A mass on a spring with friction, displaced and released, obeys $\ddot Q+\gamma\dot Q+\Omega^2Q=0$, where $Q$ is the displacement, $\Omega$ measures the restoring force and $\gamma$ the friction. The same equation serves as a model for a damped lattice vibration, if the friction doesn't depend on frequency. Trying $Q\propto e^{-i\omega t}$ gives

$$\omega^2+i\gamma\omega-\Omega^2=0 .$$

Its two complex roots are the *poles* of the response. The real part of a pole says how fast the motion oscillates, and its depth below the real axis says how fast the motion dies away. We set $\hbar=1$, so frequencies and rates can be given in meV.

Follow the poles in panel (a) as friction grows. They first slide down a circle, because the product of the roots is fixed at $-\Omega^2$. They meet at the bottom, when $\gamma=2\Omega$, and then separate along the vertical axis. From there on the motion is *overdamped*: it decays without oscillating.

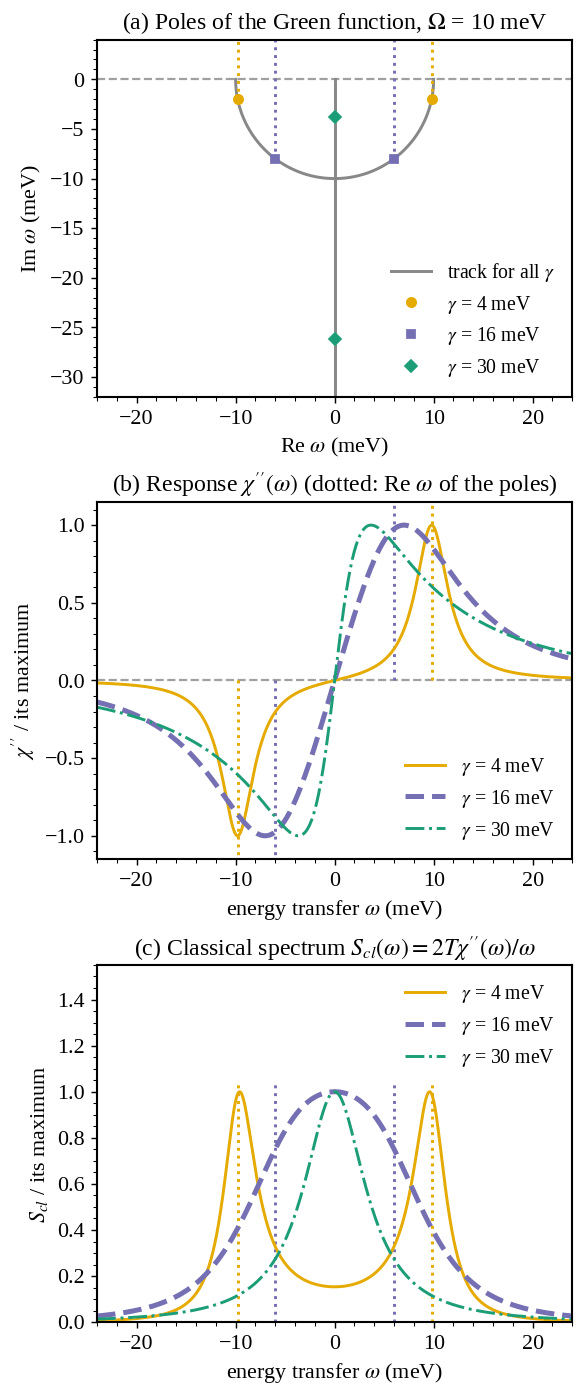

Now take the right-hand purple square and divide its depth by its distance from the vertical axis. The ratio is $4/3$. During half an oscillation the amplitude therefore shrinks by $e^{-4\pi/3}\approx0.015$. Released from rest, the mass still swings through zero, but only to 1.5% of its starting displacement on the other side. This is an oscillation, though a feeble one.

In panel (b) a force of frequency $\omega$ drives the mode. The response $\chi''$ is the part of the displacement that lags a quarter of a cycle behind the force, and it is odd in $\omega$. For the yellow and purple cases it is one Lorentzian centred on the right-hand pole's dotted line minus an equal one centred on the left. When the two are broad, the subtraction removes most near $\omega=0$ and pushes the maximum outward. Compare the purple crest with its dotted line to see the shift.

Panel (c) adds temperature. When the thermal energy $T$ is far above $\omega$, the spectrum of thermal motion is $2T\chi''/\omega$. Dividing by $\omega$ favours low frequencies, and the two purple extremes of (b) become one central hump. Yet the purple poles have not met. In this classical spectrum the side peaks merge at $\gamma=\sqrt2\,\Omega\approx14$ meV, while oscillation ends only at $2\Omega=20$ meV. Between these values, a single central peak belongs to a mode that still oscillates.

The green curve is truly overdamped, and its peak is *narrower* than the purple one despite the greater friction. Read its half width at half height, then look at the depth of the upper green diamond in (a). To the accuracy of the drawing they agree. The lower diamond, about seven times deeper, describes a motion that is soon over; the upper one describes the slow creep back to equilibrium. More friction makes that creep slower still, and the central peak sharper.